# Dispersive preparation of a cat state and its decoherence time

## The dispersive pass

**Student:** A far-detuned atom does not absorb a photon. How can it split a coherent state in two?

**Lecturer:** It shifts the frequency of the mode by an amount that depends on its own state. Take one mode of frequency $\omega_c$, with $[a,a^\dagger]=1$, and an atom with two stable states $|{\downarrow}\rangle$, $|{\uparrow}\rangle$ and an excited state $|e\rangle$. The state $|{\downarrow}\rangle$ is uncoupled. The transition from $|{\uparrow}\rangle$ to $|e\rangle$ has frequency $\omega_a$ and the Jaynes–Cummings coupling $\hbar g\,(a|e\rangle\langle{\uparrow}|+a^\dagger|{\uparrow}\rangle\langle e|)$. Let $\Delta=\omega_c-\omega_a>0$. The model leaves out spontaneous emission and, for the moment, cavity loss.

In the basis $|{\uparrow},n\rangle$, $|e,n-1\rangle$, with energy measured from the uncoupled $|{\uparrow},n\rangle$,

$$\frac{H_n}{\hbar}=\begin{pmatrix}0&g\sqrt n\\ g\sqrt n&-\Delta\end{pmatrix}.$$

The eigenvalue that vanishes with $g$ is

$$-\frac\Delta2+\sqrt{\frac{\Delta^2}{4}+g^2n}=\frac{g^2n}{\Delta}-\frac{g^4n^2}{\Delta^3}+\dots$$

**Student:** That is not linear in $n$, so it is not just a frequency shift.

**Lecturer:** We add the dispersive limit as a premise. For the occupied $n$ we require $g^2n/\Delta^2\ll1$ and $g^4n^2\tau/\Delta^3\ll1$, where $\tau$ is the interaction time, and the coupling is switched adiabatically. We keep the first term. The mode then has frequency $\omega_c$ for $|{\downarrow}\rangle$ and $\omega_c+2\chi$ for $|{\uparrow}\rangle$, with $\chi=g^2/(2\Delta)$. In a frame rotating at the mean of these, with the atom's free evolution removed,

$$H=\hbar\chi\,a^\dagger a\,\big(|{\uparrow}\rangle\langle{\uparrow}|-|{\downarrow}\rangle\langle{\downarrow}|\big).\tag{1}$$

Start the field in the coherent state

$$|\alpha\rangle=e^{-|\alpha|^2/2}\sum_n\frac{\alpha^n}{\sqrt{n!}}\,|n\rangle,\qquad \bar n=|\alpha|^2.$$

The pass multiplies $|n\rangle$ by $e^{\pm in\phi}$, where $\phi=\int\chi\,dt$. It therefore turns $\alpha$ into $\beta_1=\alpha e^{i\phi}$ for $|{\downarrow}\rangle$ and into $\beta_2=\alpha e^{-i\phi}$ for $|{\uparrow}\rangle$.

## The Ramsey sequence

**Student:** With the atom in a superposition, that gives an entangled state. If I trace out the atom, the field is a mixture.

**Lecturer:** So we erase the atom's record before detecting it. Enclose the pass between two identical $\pi/2$ pulses, each acting as

$$|{\downarrow}\rangle\to\frac{|{\downarrow}\rangle+|{\uparrow}\rangle}{\sqrt2},\qquad |{\uparrow}\rangle\to\frac{|{\uparrow}\rangle-|{\downarrow}\rangle}{\sqrt2}.$$

Starting from $|{\downarrow}\rangle|\alpha\rangle$, the first pulse and the pass give $(|{\downarrow}\rangle|\beta_1\rangle+|{\uparrow}\rangle|\beta_2\rangle)/\sqrt2$. The second pulse turns this into

$$\tfrac12|{\uparrow}\rangle\big(|\beta_1\rangle+|\beta_2\rangle\big)+\tfrac12|{\downarrow}\rangle\big(|\beta_1\rangle-|\beta_2\rangle\big).$$

Detecting $|{\uparrow}\rangle$ or $|{\downarrow}\rangle$, with probability $P_+$ or $P_-$, leaves the cat state

$$|\psi_\pm\rangle=\frac{|\alpha e^{i\phi}\rangle\pm|\alpha e^{-i\phi}\rangle}{2\sqrt{P_\pm}}.\tag{2}$$

**Student:** Is each probability not simply one half?

**Lecturer:** The two components are not orthogonal. Define their squared separation

$$D^2=|\beta_1-\beta_2|^2=4\bar n\sin^2\phi.$$

Summing the number-state series and using $1-\cos2\phi=2\sin^2\phi$ gives

$$\langle\beta_2|\beta_1\rangle=\exp\!\big[-\bar n(1-e^{2i\phi})\big]=e^{-D^2/2}\,e^{i\bar n\sin2\phi}.\tag{3}$$

The squared norms of the two branches are therefore

$$P_\pm=\tfrac12\big[1\pm e^{-D^2/2}\cos(\bar n\sin2\phi)\big].$$

## Damping at zero temperature

**Student:** Now let the field leak. I would expect the cat to last as long as its energy.

**Lecturer:** We can calculate both times. After the atom is detected and decoupled, let the mode couple weakly to a memoryless bath of mean occupation $n_{\rm th}$. Our premise is the Lindblad equation, in the frame rotating with the mode:

$$\dot\rho=\kappa(n_{\rm th}+1)\,\mathcal L[a]\rho+\kappa n_{\rm th}\,\mathcal L[a^\dagger]\rho,\tag{4}$$

where $\mathcal L[o]\rho=o\rho o^\dagger-\tfrac12(o^\dagger o\rho+\rho o^\dagger o)$. The equation is linear, so each of the four dyads $|\beta_j\rangle\langle\beta_k|$ in $|\psi_\pm\rangle\langle\psi_\pm|$ evolves separately.

Set $n_{\rm th}=0$ and try, for the cross dyad,

$$X(t)=c(t)\,e^{b_1(t)a^\dagger}|0\rangle\langle0|\,e^{b_2^*(t)a},$$

with $b_j(0)=\beta_j$ and $c(0)=e^{-\bar n}$. Since $aX=b_1X$ and $Xa^\dagger=b_2^*X$, equation (4) becomes

$$\frac{\dot c}{c}X+\dot b_1a^\dagger X+\dot b_2^*Xa=\kappa b_1b_2^*X-\frac\kappa2\big(b_1a^\dagger X+b_2^*Xa\big).$$

It is satisfied if $\dot b_j=-\kappa b_j/2$ and $\dot c/c=\kappa b_1b_2^*$. With $\eta=e^{-\kappa t}$, the solutions are

$$b_j=\beta_j\sqrt\eta,\qquad c=\exp\!\big[-\bar n+\beta_1\beta_2^*(1-\eta)\big].$$

The photon number $|b_j|^2$ of each component falls as $\eta$, so $\kappa$ is the energy decay rate. Rewriting $X$ in normalised coherent states supplies a factor $e^{\bar n\eta}$:

$$|\beta_1\rangle\langle\beta_2|\;\to\;\exp\!\big[-(\bar n-\beta_1\beta_2^*)(1-\eta)\big]\,|\beta_1\sqrt\eta\rangle\langle\beta_2\sqrt\eta|.$$

For a diagonal dyad, $\beta_1\beta_2^*$ is replaced by $\bar n$ and the prefactor is one. For the cross dyad, $\beta_1\beta_2^*=\bar ne^{2i\phi}$. Call the modulus of its prefactor the coherence:

$$C(t)=\exp\!\Big[-\frac{D^2}{2}\big(1-e^{-\kappa t}\big)\Big].\tag{5}$$

Define the decoherence time by the initial slope, $1/T_D=-d\ln C/dt$ at $t=0$. Then

$$T_D=\frac{2}{\kappa D^2}.\tag{6}$$

For $D^2>2$ it is shorter than the energy lifetime $1/\kappa$.

**Student:** But (5) is not a simple exponential in time, and it does not even tend to zero.

**Lecturer:** Its limit $e^{-D^2/2}$ follows from conservation of the trace. The cross dyad ends as a multiple of the vacuum projector, and that multiple has to be its initial trace, the overlap (3). Both components have then merged into the vacuum. As for the shape, if $D^2>2$, equation (5) reaches $1/e$ at

$$t_e=-\frac1\kappa\ln\!\Big(1-\frac{2}{D^2}\Big).$$

Expanding the logarithm shows that $t_e/T_D\to1$ as $D^2\to\infty$.

## Thermal photons

**Student:** Your trial solution relied on coherent states staying pure. With thermal photons, what do you even mean by coherence?

**Lecturer:** We use the height of the cross dyad's Wigner function, and check that it reproduces (5). Define

$$U(\lambda)=e^{\lambda a^\dagger-\lambda^*a},\qquad F(\lambda,t)=\mathrm{Tr}\,[X(t)\,U(\lambda)],$$

$$W(z,t)=\frac1{\pi^2}\int d^2\lambda\;F(\lambda,t)\,e^{z\lambda^*-z^*\lambda},$$

where $X(t)$ now evolves under the full equation (4), and $d^2\lambda=d\,\mathrm{Re}\lambda\;d\,\mathrm{Im}\lambda$. The normally ordered form $U=e^{-|\lambda|^2/2}e^{\lambda a^\dagger}e^{-\lambda^*a}$ gives

$$[a,U]=\lambda U,\qquad [a^\dagger,U]=\lambda^*U,$$

$$a^\dagger U=\big(\partial_\lambda+\tfrac12\lambda^*\big)U,\qquad Ua=-\big(\partial_{\lambda^*}+\tfrac12\lambda\big)U.$$

By cyclicity of the trace, the two dissipators in (4) can be moved onto $U$. With $\Lambda=\lambda\partial_\lambda+\lambda^*\partial_{\lambda^*}$, they yield

$$\tfrac12\big(a^\dagger[U,a]+[a^\dagger,U]a\big)=-\tfrac12\big(\Lambda+|\lambda|^2\big)U,$$

$$\tfrac12\big(a[U,a^\dagger]+[a,U]a^\dagger\big)=\tfrac12\big(\Lambda-|\lambda|^2\big)U.$$

Adding them with weights $\kappa(n_{\rm th}+1)$ and $\kappa n_{\rm th}$ gives

$$\partial_tF=-\frac\kappa2\Lambda F-\kappa\big(n_{\rm th}+\tfrac12\big)|\lambda|^2F.$$

Normal ordering also gives the initial value, $F(\lambda,0)=\langle\beta_2|\beta_1\rangle\exp(-|\lambda|^2/2+\lambda\beta_2^*-\lambda^*\beta_1)$. Substitution confirms the solution

$$F=\langle\beta_2|\beta_1\rangle\exp\!\Big[-\frac s2|\lambda|^2+\sqrt\eta\,(\lambda\beta_2^*-\lambda^*\beta_1)\Big],\qquad s=1+2n_{\rm th}(1-\eta).$$

The Gaussian integral $\int d^2\lambda\,e^{-p|\lambda|^2+u\lambda+v\lambda^*}=(\pi/p)\,e^{uv/p}$, valid for $p>0$, then gives

$$W=\frac{2}{\pi s}\langle\beta_2|\beta_1\rangle\exp\!\Big[-\frac2s\big(z-\sqrt\eta\,\beta_1\big)\big(z^*-\sqrt\eta\,\beta_2^*\big)\Big].$$

**Student:** I cannot see any fringes in that.

**Lecturer:** Measure $z$ from the midpoint of the components, $w=z-\sqrt\eta\,(\beta_1+\beta_2)/2$, and put $d=\beta_1-\beta_2$. The product in the exponent becomes

$$|w|^2-\tfrac14\eta D^2+i\sqrt\eta\;\mathrm{Im}(wd^*).$$

The imaginary part makes the fringes. The real part makes their envelope, which peaks at $w=0$. Divide that peak by its initial value $2/\pi$ and use (3):

$$C(t)=\frac1s\exp\!\Big[-\frac{D^2}{2}\Big(1-\frac\eta s\Big)\Big].\tag{7}$$

For $n_{\rm th}=0$ we have $s=1$, and (5) returns. At $t=0$ we have $s=\eta=1$, $\dot s=2\kappa n_{\rm th}$ and $d(\eta/s)/dt=-\kappa(1+2n_{\rm th})$. Hence

$$\frac1{T_D}=2\kappa n_{\rm th}+\frac{\kappa D^2}{2}(1+2n_{\rm th}),$$

that is,

$$\boxed{T_D=\frac{2}{\kappa\,\big[D^2(1+2n_{\rm th})+4n_{\rm th}\big]}}\tag{8}$$

**Student:** That stays finite at $D=0$, where there is no superposition to destroy.

**Lecturer:** The term $4n_{\rm th}$ comes from the prefactor $1/s$. Setting $\beta_2=\beta_1$ in $W$ shows that each diagonal peak also falls as $1/s$, because it broadens at fixed area. Equation (8) refers to the absolute height of the fringes. Their height relative to the diagonal peaks is $sC$, whose initial decay time is $2/[\kappa D^2(1+2n_{\rm th})]$.

## Reflection from a cavity with mirror loss

**Student:** Suppose the light is a pulse reflected from a cavity that holds the atom. Then the cavity is open during the preparation, and your closed pass does not apply.

**Lecturer:** Equation (1) still supplies the two frequencies, now with constant $\chi$. Let the input mirror give an energy decay rate $\kappa_1$, let mirror loss add $\kappa_2<\kappa_1$, and put $\kappa_c=\kappa_1+\kappa_2$. In the dispersive premise we now take the interaction time $\tau$ to be a photon's dwell time in the cavity, $1/\kappa_c$. Send in a coherent pulse of amplitude $\alpha_0$ at the frequency $\omega_c+\chi$, with vacuum entering the loss channel. For each atomic state the system is linear, so the outputs are coherent states. For $|{\downarrow}\rangle$, the input–output relations for the cavity amplitude $A$ are

$$\dot A=\Big(i\chi-\frac{\kappa_c}{2}\Big)A+\sqrt{\kappa_1}\,A_{\rm in},$$

$$A_{\rm out}=\sqrt{\kappa_1}\,A-A_{\rm in},\qquad A_{\rm loss}=\sqrt{\kappa_2}\,A,$$

where $|A_{\rm in}|^2$ is the incident photon flux. Take the limit of a pulse long compared with $1/\kappa_c$, and set $\dot A=0$. The reflection and loss amplitudes are

$$r=\frac{\kappa_1}{\kappa_c/2-i\chi}-1,\qquad \ell=\frac{\sqrt{\kappa_1\kappa_2}}{\kappa_c/2-i\chi},$$

with $|r|^2+|\ell|^2=1$. For $|{\uparrow}\rangle$, the sign of $\chi$ reverses and both are conjugated. Writing $r=|r|e^{i\phi}$ and $\alpha=|r|\alpha_0$, we recover the components $\alpha e^{\pm i\phi}$, with $D^2=4|\alpha_0|^2(\mathrm{Im}\,r)^2$.

**Student:** Then the loss just makes the cat smaller.

**Lecturer:** It also records the atomic state, because the lost light is in $|\ell\alpha_0\rangle$ or $|\ell^*\alpha_0\rangle$. Since $\mathrm{Im}\,\ell=\sqrt{\kappa_2/\kappa_1}\;\mathrm{Im}\,r$, these two states have squared separation $(\kappa_2/\kappa_1)D^2$. Tracing out the lost light multiplies the cross dyad by their overlap, whose modulus, by (3), is

$$C_0=\exp\!\Big(-\frac{\kappa_2}{\kappa_1}\frac{D^2}{2}\Big).\tag{9}$$

We cancel the phase of this overlap by shifting the phase of $|{\uparrow}\rangle$ before the second pulse. Detection then leaves

$$\rho_\pm\propto|\beta_1\rangle\langle\beta_1|+|\beta_2\rangle\langle\beta_2|\pm C_0\big(|\beta_1\rangle\langle\beta_2|+|\beta_2\rangle\langle\beta_1|\big).$$

At fixed $\bar n$, the separation is largest for $\phi=\pi/2$. This requires $\mathrm{Re}\,r=0$, or $\kappa_c^2/4+\chi^2=\kappa_1\kappa_c/2$, which gives

$$\chi=\tfrac12\sqrt{\kappa_1^2-\kappa_2^2},\qquad |r|^2=\frac{\kappa_1-\kappa_2}{\kappa_1+\kappa_2},\qquad |A|^2=\frac{2|A_{\rm in}|^2}{\kappa_c}.\tag{10}$$

## A numerical illustration

**Student:** Does any coherence survive when the mirror loss is a sizeable fraction of the input coupling?

**Lecturer:** Take a model atom standing in for rubidium, with assumed values $g/2\pi$ = 200 MHz, $\kappa_1/2\pi$ = 20 MHz and $\kappa_2/2\pi$ = 2 MHz. All the results are those of this model. Reflect a flat pulse with a mean photon number $|\alpha_0|^2$ = 3 and an assumed duration $T_p$ = 1 μs.

Equation (10) requires $\chi/2\pi$ = 9.95 MHz, so $\Delta/2\pi$ = 2.01 GHz. The parameters that enter our premises are $g^4/(\Delta^3\kappa_c)$ = 0.0090, $g^2/\Delta^2$ = 0.0099, $\kappa_cT_p$ = 138, and a mean photon number in the cavity of $|A|^2$ = 0.043.

The reflectivity is $|r|^2$ = 0.818, so $\bar n$ = 2.45 and $D^2$ = 9.82. By (9), the cat leaves the cavity with coherence $C_0$ = 0.612.

**Student:** And how long does that last?

**Lecturer:** Assume the reflected pulse is transferred without loss, at $t=0$, into a storage mode that obeys (4) with an assumed lifetime $1/\kappa$ = 50 μs. By linearity its coherence is $C_0C(t)$. Equation (6) gives $T_D$ = 10.2 μs. The coherence is 0.248 at that time, and it reaches $C_0/e$ at $t_e$ = 11.4 μs.

For an assumed wavelength of 800 nm and a bath at $T$ = 300 K, the Bose occupation $n_{\rm th}=1/(e^{\hbar\omega_c/k_BT}-1)$ is 9.2 × 10⁻²⁷, and (8) gives the same $T_D$ to the digits shown. A noisy bath with an assumed $n_{\rm th}$ = 0.1 shortens it to 8.21 μs.

Finally, equating (5) and (9) gives $1-e^{-\kappa t}=\kappa_2/\kappa_1$, whatever the size of the cat. The mirror loss in the single reflection therefore costs as much coherence as the first 5.27 μs of storage at zero temperature.

The coherence falls much more steeply than the stored energy, as the plot against storage time shows for $D^2$ = 9.82, $C_0$ = 0.612 and $1/\kappa$ = 50 μs. At zero temperature $C_0C(t)$ starts along the exponential $C_0e^{-t/T_D}$, a straight line on this logarithmic scale, and then bends above it as the two components approach each other. The noisy bath with $n_{\rm th}$ = 0.1 gives the lower curve of $C_0C(t)$, calculated from (7).

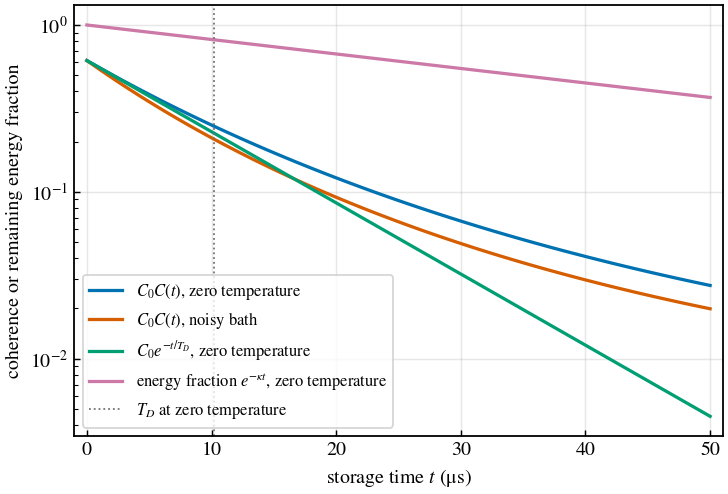

